Appendix. High-frequency limit and sum rules of the second-harmonic response

1. System, conventions and result

Consider N identical particles of mass m and charge q with the Hamiltonian

H₀ = Σ_i p_i²/(2m) + V + U,   V = Σ_i v(r_i).   (1)

The external potential v is real, local and smooth. The interaction U is a real function of the coordinates that does not change when all particles are shifted by the same vector. Let X = Σ_i x_i, let P be the x component of the total momentum, and let V_j = Σ_i ∂^j v(r_i)/∂x_i^j. Since P generates a common shift along x,

[X, P] = iħN,   [U, P] = 0,   [V, P] = iħV₁,   [V_j, P] = iħV_(j+1).   (2)

A uniform electric field along x adds −qXF(t) to H₀. We take

F(t) = F_z exp(−izt) + c.c.,   z = ω + iη,   η > 0,

so that the field vanishes in the remote past, when the system is in its ground state |0⟩. Angle brackets without a subscript denote the average in that state. The dipole moment μ, the average of qX in the evolving state, is expanded in the Taylor convention μ = μ₀ + αF + ½βF² + …. The second-harmonic hyperpolarizability β(z) = β_xxx(−2z; z, z) is thus defined by

part of μ proportional to F_z² = ½ β(z) F_z² exp(−2izt).   (3)

The pair (−z*, F_z*) describes the same field as (z, F_z), so that

β(−z*) = β(z)*.   (4)

The first result to be derived is

β(z) = C/z⁶ + O(|z|⁻⁸),   C = q³⟨V₃⟩/(4m³),   (5)

as |z| → ∞ in any half-plane Im z ≥ η₀ > 0. This includes ω → ∞ at fixed η. The second concerns the moments S_k = ∫₀^∞ ω^k Im β dω:

S₁ = S₃ = 0,   S₅ = −πC/2 = −πq³⟨V₃⟩/(8m³).   (6)

For electrons in atomic units (q = −1, m = ħ = 1) these read β → −⟨Σ_i ∂³V/∂x_i³⟩/(4ω⁶) and S₅ = (π/8)⟨Σ_i ∂³V/∂x_i³⟩.

With a discrete spectrum β has poles on the real axis, and the integral S_k needs a definition. Route A takes η → 0 first and adds the weights of the resulting lines. Route B integrates Im[z^k β(z)] over ω at fixed η and takes η → 0 afterwards. Both definitions will be shown to give (6).

2. Route A: sum over states and commutator identities

Let H₀ have a discrete spectrum with a complete set of real eigenfunctions |n⟩, a nondegenerate ground state, and excitation frequencies ω_n = (E_n − E₀)/ħ. Put X₀ = X − ⟨X⟩ and define

T_ln = ⟨0|X₀|l⟩⟨l|X₀|n⟩⟨n|X₀|0⟩,   M_jk = Σ T_ln ω_l^j ω_n^k.   (7)

Here and below Σ without a label runs over l, n ≥ 1. The T_ln are real and symmetric, so M_jk = M_kj. We assume that all the sums M_jk converge absolutely.

The sum over states

Define the operation L by LA = [H₀, A]/ħ. It multiplies |l⟩⟨n| by ω_l − ω_n. The density operator obeys i∂ρ/∂t = Lρ − (q/ħ)F(t)[X, ρ] and starts from ρ₀ = |0⟩⟨0|. Its terms ρ₁F_z exp(−izt) and ρ₂F_z² exp(−2izt) are therefore given by

ρ₁ = −(q/ħ)(z − L)⁻¹[X₀, ρ₀],   ρ₂ = −(q/ħ)(2z − L)⁻¹[X₀, ρ₁].

A commutator has zero trace, so Tr ρ₂ = 0, and (3) gives β = 2q Tr(X₀ρ₂). The first-order term is

ρ₁ = −(q/ħ) Σ_n ⟨n|X₀|0⟩ [ |n⟩⟨0|/(z − ω_n) − |0⟩⟨n|/(z + ω_n) ].

Its commutator with X₀ has four terms. Ground-state contributions to the intermediate sums drop out because ⟨X₀⟩ = 0. With the abbreviations a = ω_l and b = ω_n, and with l and n interchanged in one term, the trace becomes

β = (2q³/ħ²) Σ T_ln [ 1/((2z − a)(z − b)) + 1/((2z + a)(z + b)) − (1/(z − b) + 1/(z + a))/(2z + a − b) ].

In the last term 1/(z − b) + 1/(z + a) = (2z + a − b)/((z − b)(z + a)), so the factor 2z + a − b cancels. Hence

β(z) = (2q³/ħ²) Σ T_ln K(z; ω_l, ω_n),   (8)

K(z; a, b) = 1/((a − 2z)(b − z)) + 1/((a + z)(b − z)) + 1/((a + 2z)(b + z)).

Expansion at large z

Introduce the polynomials h_r(u, w) = u^r + u^(r−1)w + … + w^r, with h₀ = 1. Multiplying two geometric series shows that the coefficient of z^(−r−2) in 1/((z − u)(z − w)) is h_r(u, w).

The first and third terms of K together contribute h_r(a/2, b) for even r and cancel for odd r. The middle term contributes −h_r(−a, b). For odd r this polynomial changes sign when a and b are interchanged, and it vanishes on summation with the symmetric T_ln. Thus

β(z) = (2q³/ħ²)(c₀/z² + c₂/z⁴ + c₄/z⁶) + O(|z|⁻⁸),   (9)

c_r = Σ T_ln [ h_r(ω_l/2, ω_n) − h_r(−ω_l, ω_n) ].   (10)

To justify the remainder, stop each geometric series after J terms. What is left of 1/(z − u) is (u/z)^J/(z − u), and |z − u| ≥ η₀ for real u. With J = 8 the remainder of K at large |z| is bounded by |z|⁻⁸ times a polynomial in a and b. Its sum with |T_ln| is finite by the convergence premise.

The bracket in (10) is zero for r = 0. For r = 2 it is −(3/4)a² + (3/2)ab, and for r = 4 it is −(15/16)a⁴ + (9/8)a³b − (3/4)a²b² + (3/2)ab³. With M_jk = M_kj,

c₀ = 0,
c₂ = −(3/4)(M₂₀ − 2M₁₁),
c₄ = −(3/16)(5M₄₀ − 14M₃₁ + 4M₂₂).   (11)

Three identities for the moments

Let X_j = L^j X₀. Its matrix elements are ⟨l|X_j|n⟩ = (ω_l − ω_n)^j ⟨l|X₀|n⟩. Inserting two complete sets of states gives

⟨X_j X_k X_r⟩ = Σ T_ln (−a)^j (a − b)^k b^r.   (12)

The same operators follow from (1) and (2). Since V and U commute with X, and U commutes with P,

X₁ = −iP/m,   X₂ = V₁/m.   (13)

It follows that

[X₁, X₀] = −Nħ/m,   [X₂, X₁] = ħV₂/m²,   [[X₂, X₁], X₁] = ħ²V₃/m³.   (14)

The first of these is a number and commutes with every operator. Now expand each double commutator as [[A, B], D] = ABD − BAD − DAB + DBA and apply (12):

⟨[[X₁, X₀], X₁]⟩ = Σ T_ln (a² + b² − 4ab) = 0,

⟨[[X₁, X₀], X₃]⟩ = Σ T_ln (a⁴ + b⁴ − 2a³b − 2ab³) = 0,

⟨[[X₂, X₁], X₁]⟩ = Σ T_ln 3ab(a − b)² = ħ²⟨V₃⟩/m³.

In terms of the moments,

M₂₀ = 2M₁₁,   M₄₀ = 2M₃₁,   M₃₁ − M₂₂ = ħ²⟨V₃⟩/(6m³).   (15)

The first identity makes c₂ vanish. The second reduces c₄ to (3/4)(M₃₁ − M₂₂), and the third evaluates it:

c₂ = 0,   c₄ = ħ²⟨V₃⟩/(8m³).   (16)

Substitution in (9) gives (5).

The line weights

For a ≠ 2b the first two terms of K have the partial fractions

1/((a − 2z)(b − z)) = [ 1/(a/2 − z) − 1/(b − z) ]/(2b − a),

1/((a + z)(b − z)) = [ 1/(a + z) + 1/(b − z) ]/(a + b).

The third term has no pole at positive frequency. As η → 0, Im 1/(u − z) tends to πδ(ω − u). For ω > 0 there is therefore a two-photon line at a/2 and a one-photon line at b:

Im K = π [ δ(ω − a/2) − δ(ω − b) ]/(2b − a) + π δ(ω − b)/(a + b).

Their kth moment is

∫₀^∞ ω^k Im K dω = π [ (a/2)^k − b^k ]/(2b − a) + π b^k/(a + b).   (17)

The first quotient equals −½h_(k−1)(a/2, b). This form also holds at a double resonance a = 2b. There the first term of K is 1/(2(b − z)²), with imaginary part (π/2)δ′(ω − b) and moment −(π/2)k b^(k−1), which is −(π/2)h_(k−1)(b, b).

Under the symmetric sum the second quotient may be replaced by (a^k + b^k)/(2(a + b)). For odd k this is ½h_(k−1)(−a, b). Comparison with (10) gives

S_k = −(πq³/ħ²) c_(k−1),   k = 1, 3, 5.   (18)

With c₀ = c₂ = 0 and c₄ from (16), this is (6).

3. Route B: accelerated frame and causality

Removing the field

Let ξ(t) be the displacement of a free particle that starts from rest in the remote past. With primes for time derivatives, mξ″ = qF, so that

ξ(t) = ξ_z exp(−izt) + c.c.,   ξ_z = −qF_z/(mz²).   (19)

Write the wave function as

Ψ(x₁, …, x_N, t) = exp[ i(mξ′X − Nθ)/ħ ] Φ(x₁ − ξ, …, x_N − ξ, t),

where θ′ = mξ′²/2, θ vanishes in the remote past, and the other coordinates are unchanged. Insert this in the Schrödinger equation and remove the phase factor. The time derivative supplies iħ∂Φ/∂t and the extra terms (−mξ″X + Nθ′ + ξ′P)Φ. The kinetic energy supplies the extra terms (ξ′P + Nmξ′²/2)Φ. The terms in P cancel, the constants cancel by the choice of θ, and −mξ″X cancels the coupling −qFX.

The shift leaves U unchanged and moves the argument of v by ξ along x. Hence Φ evolves under

H_ξ = H₀ + ξV₁ + ½ξ²V₂ + O(ξ³).   (20)

In the remote past Φ and Ψ coincide. At any time ⟨X⟩_Ψ = ⟨X⟩_Φ + Nξ. The term Nξ is linear in the field, so the second-order dipole is that of q⟨X⟩_Φ.

The force at the second harmonic

The internal forces add up to zero, and Ehrenfest's theorem for Φ reads

m d²⟨X⟩_Φ/dt² = −⟨V₁ + ξV₂ + ½ξ²V₃⟩_Φ + O(ξ³).   (21)

The averages on the right follow from Kubo's response formulas for a stationary initial state. Let A(s) be the Heisenberg operator under H₀. A perturbation B exp(−izt) changes the average of A in first order by χ_AB(z) exp(−izt), where

χ_AB(z) = ∫₀^∞ exp(izs) g_AB(s) ds,   g_AB(s) = ⟨[A(s), B]⟩/(iħ).   (22)

We write χ₂₁ for A = V₂, B = V₁, and χ₁₂ for the reverse. In second order the perturbation V₁ exp(−izt) changes the average of V₁ by χ₁₁₁(z) exp(−2izt), where

χ₁₁₁(z) = ∫₀^∞ ds ∫₀^∞ dτ exp(2izs + izτ) g(s, τ),   (23)

g(s, τ) = ⟨[[V₁(s + τ), V₁(τ)], V₁]⟩/(iħ)².

We assume that g₂₁, g₁₂ and g, with their derivatives up to second order, are bounded for all positive times.

Four terms in the average in (21) are proportional to ξ_z² exp(−2izt). The operator ½ξ²V₃ in the unperturbed state gives ½⟨V₃⟩. The operator ξV₂, with the first-order change caused by ξV₁, gives χ₂₁(z). The operator V₁ gives ½χ₁₂(2z) through the perturbation ½ξ²V₂, and χ₁₁₁(z) through ξV₁ acting twice. Collect the last three as

R(z) = χ₂₁(z) + ½χ₁₂(2z) + χ₁₁₁(z).

If X⁽²⁾ is the amplitude of the corresponding part of ⟨X⟩_Φ, equation (21) becomes

−4mz² X⁽²⁾ = −ξ_z² [ ½⟨V₃⟩ + R(z) ].

By (3), β = 2qX⁽²⁾/F_z². Inserting (19) gives, for every z in the upper half-plane,

β(z) = q³ [ ⟨V₃⟩ + 2R(z) ]/(4m³z⁶).   (24)

Four powers of 1/z come from the square of the free displacement. The remaining factor 1/(4z²) comes from integrating the force twice at the frequency 2z.

The bound on R

Two integrations by parts in (22) give

χ_AB(z) = i g_AB(0)/z − [ g_AB′(0) + ∫₀^∞ exp(izs) g_AB″(s) ds ]/z².

Both V₁ and V₂ are functions of the coordinates, so they commute and g₂₁(0) = g₁₂(0) = 0. For Im z ≥ η₀ the remaining integral is bounded by sup|g_AB″|/η₀. Thus χ₂₁(z) and χ₁₂(2z) are O(|z|⁻²).

In (23), one integration by parts in each variable extracts the factor (i/(2z))(i/z). It multiplies g(0, 0), two single integrals over first derivatives of g, and one double integral over the mixed derivative. All of these are bounded for Im z ≥ η₀. Therefore R = O(|z|⁻²) uniformly in that half-plane, and (24) gives (5).

The contour integral

The integrals (22) and (23) extend over positive delays and have bounded kernels, so they are analytic for Im z > 0. By (24) the same is true of β. Apply Cauchy's theorem to z^k β(z) on the segment from −Ω + iη to Ω + iη, closed above by a semicircle of radius Ω centred on iη.

By (5) the integrand on the semicircle is Cz^(k−6) + O(Ω^(k−8)). As Ω → ∞ the integral over the arc tends to zero for k ≤ 4 and to iπC for k = 5. The integral along the segment therefore tends to

0 for k = 0, 1, 2, 3, 4,   −iπC for k = 5.   (25)

For odd k, equation (4) makes the real part of z^k β odd in ω and the imaginary part even. The segment then contributes 2i times the integral of the imaginary part over positive ω, and

∫₀^∞ Im[z^k β(z)] dω = 0 for k = 1, 3,   ∫₀^∞ Im[z⁵β(z)] dω = −πC/2.   (26)

These values do not depend on η, so the limit η → 0 gives (6). For even k the real part is the even one, and (25) gives the companion rules ∫₀^∞ Re[z^k β(z)] dω = 0 for k = 0, 2, 4.

4. What each route assumes

Both routes use the Hamiltonian (1): a quadratic kinetic energy with constant mass, a smooth local external potential, and a translation-invariant interaction. Both use dipole coupling to a uniform field switched on from the remote past, treated to second order. Neither uses a result of the other. In both, U affects C through the state in which V₃ is averaged and does not appear explicitly.

Route A adds a discrete spectrum, a nondegenerate ground state, real eigenfunctions and absolute convergence of the moments (7). Locality and the form of the kinetic energy enter through X₁ = −iP/m. Translation invariance of U enters through X₂ = V₁/m, and completeness through (12). No contour integral is needed, because the expansion coefficients and the line moments reduce to the same polynomials.

This route also separates the premises of the three sum rules. The rule S₁ = 0 follows from the symmetry of T_ln, so it survives when (8) is restricted to any finite set of excited states. The values of S₃ and S₅ rest in addition on (14). Finite matrices cannot satisfy [X₁, X₀] = −Nħ/m, since their commutator has zero trace. A truncated sum over states is therefore not guaranteed to obey these two rules.

Route B adds stationarity of the initial state and boundedness of the three response kernels and their derivatives up to second order. The quadratic kinetic energy and the locality of the potentials allow the field to be transformed away, and locality also gives g₂₁(0) = g₁₂(0) = 0. Translation invariance keeps U out of the perturbation in (20) and out of the force in (21). The sum rules then follow from causality, the reality condition (4) and the uniform bound on R.

Route B uses no eigenfunction expansion and does not use the fact that the initial state is the lowest. Equations (5) and (26) therefore also hold for an excited stationary state or a thermal ensemble with bounded kernels, with ⟨V₃⟩ taken in that state or ensemble.

5. A biased double well

Take one electron (q = −e) in a one-dimensional model of a semiconductor double quantum well, with a static bias field F_b:

v(x) = W (x²/d² − 1)² + eF_b x.   (27)

The eigenfunctions of this confining polynomial potential are smooth and decay faster than any power of x. Hence H₀ can be applied any number of times to a polynomial times |0⟩, and the elements of X, V₁ and V₂ between |0⟩ and |n⟩ fall faster than any power of ω_n. The frequencies grow as a power of n, and the elements between excited states are bounded by powers of the frequencies. The moments (7) and the eigenfunction series of the kernels and their derivatives thus converge absolutely, and the premises of both routes are met.

Here V₃ = 24Wx/d⁴, so that

C = −6e³W⟨x⟩/(m³d⁴),   S₅ = 3πe³W⟨x⟩/(m³d⁴).   (28)

The bias has no third derivative and acts through the displacement ⟨x⟩. For given W, d and m, the permanent dipole moment therefore fixes both the high-frequency tail and the fifth moment. At zero bias both vanish by parity.

We assume the model parameters m = 0.2 mₑ, W = 60 meV and d = 5 nm, and apply F_b = 10 kV/cm. The Hamiltonian is diagonalized in a basis of 41 sinc functions on a uniform grid of spacing 0.15 d, centred on x = 0. The two lowest excitation energies are 10.7 meV and 57.1 meV. The ground state has ⟨x⟩ = −3.12 nm, and (8) gives the static value β(0)/e³ = −2.23 nm³/meV².

Adding the line weights through (11) and (18) gives ħ⁶S₅/e³ = −1.559 × 10⁸ nm³ meV⁴. The ground-state formula (28) gives −1.559 × 10⁸ nm³ meV⁴.

On the imaginary axis z = iγ, β is real by (4). The table lists z⁶β/C there, evaluated from the sum over states (8) and, separately, as 1 + 2R/⟨V₃⟩ from (24). The two columns agree and approach 1 as γ grows.

ħγ (meV)   |   from (8)   |   from (24)
100   |   0.3919   |   0.3919
300   |   0.8460   |   0.8460
1000   |   0.9831   |   0.9831
3000   |   0.9981   |   0.9981

To see the role of completeness, keep the lowest n excited states in (7) and call the resulting moments S₃(n) and S₅(n). For n = 1, equation (11) gives c₂ = (3/4)T₁₁ω₁² and c₄ = (15/16)T₁₁ω₁⁴, with T₁₁ = 44.8 nm³ in this model. Further states give the following values, with S₅ taken from (28).

n   |   S₃(n)/S₃(1)   |   S₅(n)/S₅
1   |   1   |   −0.0112
2   |   3.50   |   −1.06
3   |   1.85   |   −1.21
4   |   0.550   |   −0.246
6   |   0.0194   |   0.8803
8   |   3.44 × 10⁻⁴   |   0.9955

The two-level truncation of this well has a tail proportional to z⁻⁴, a nonzero third moment and a fifth moment of the wrong sign. The higher states cancel its z⁻⁴ term through the identity M₂₀ = 2M₁₁ and leave the z⁻⁶ tail of (5).

This cancellation can be seen on the imaginary axis z = iγ, where the figure compares z⁶β/C for the two-level truncation with the full values tabulated above, for the same well at F_b = 10 kV/cm and with C from (28) in both cases. The uncancelled z⁻⁴ term makes the two-level curve grow as γ² at large γ, so that it crosses the limit (5) and keeps rising. The full sum over states levels off instead and reaches 0.9981 at ħγ = 3000 meV.

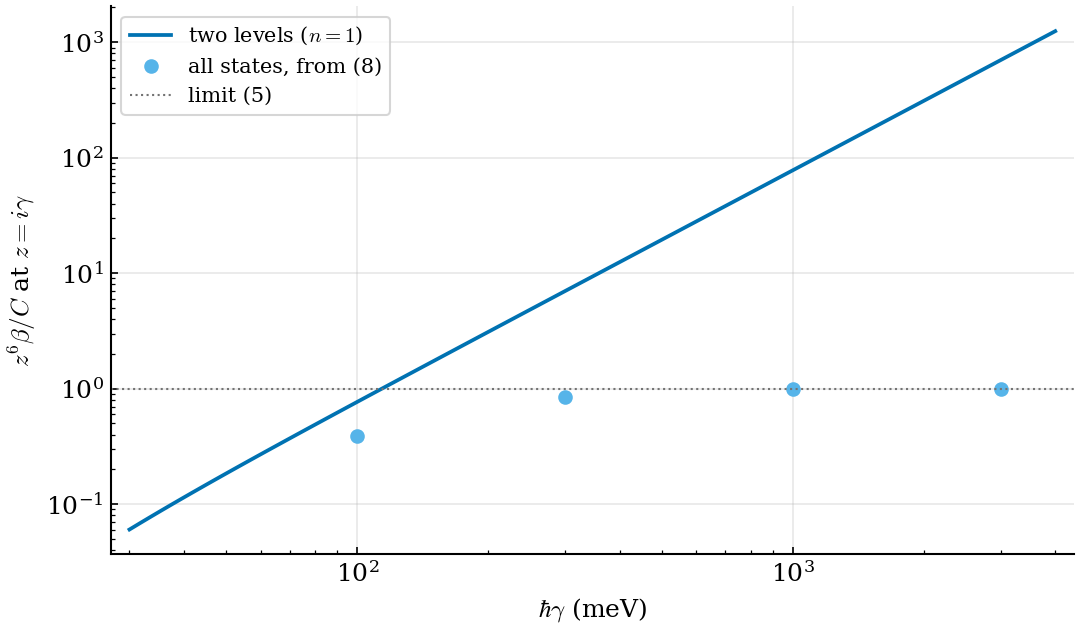

